# Locating a bridging oxygen with two arcs

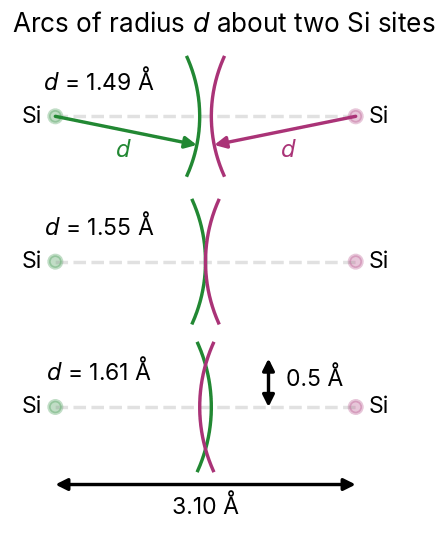

**Examiner:** These silicon atoms are fixed at their average sites in high-temperature cristobalite. The bottom row uses the local Si–O length. How does the construction place the oxygen?

**Student:** It must lie on both arcs, so at a crossing. Rotating the drawing about the dashed line turns the crossings into a ring.

**Examiner:** How far off the line?

**Student:** The bond exceeds half the Si–Si distance by 0.06 Å, so 0.06 Å.

**Examiner:** Compare the upper crossing with the vertical scale arrow.

**Student:** It reaches most of the arrow's height. The 0.06 Å is each arc's overshoot along the dashed line. The height is $h=\sqrt{d^2-L^2}$, with $L=1.55$ Å.

**Examiner:** Now lengthen $d$ by 0.01 Å.

**Student:** The slope is $d/h$. With $h$ read from the drawing, that is nearly four, so the crossing rises by about 0.04 Å.

**Examiner:** And starting from the middle row?

**Student:** There $h$ jumps from zero to $\sqrt{1.56^2-1.55^2}\approx0.18$ Å. Near contact, the method magnifies small errors in $d$ most.

**Examiner:** What does the top row tell you?

**Student:** The arcs miss: two such bonds cannot span the Si–Si distance. Motion about these sites cannot bring its mean below 3.10 Å, so one input length is wrong. The height $h$ still assumes fixed silicons.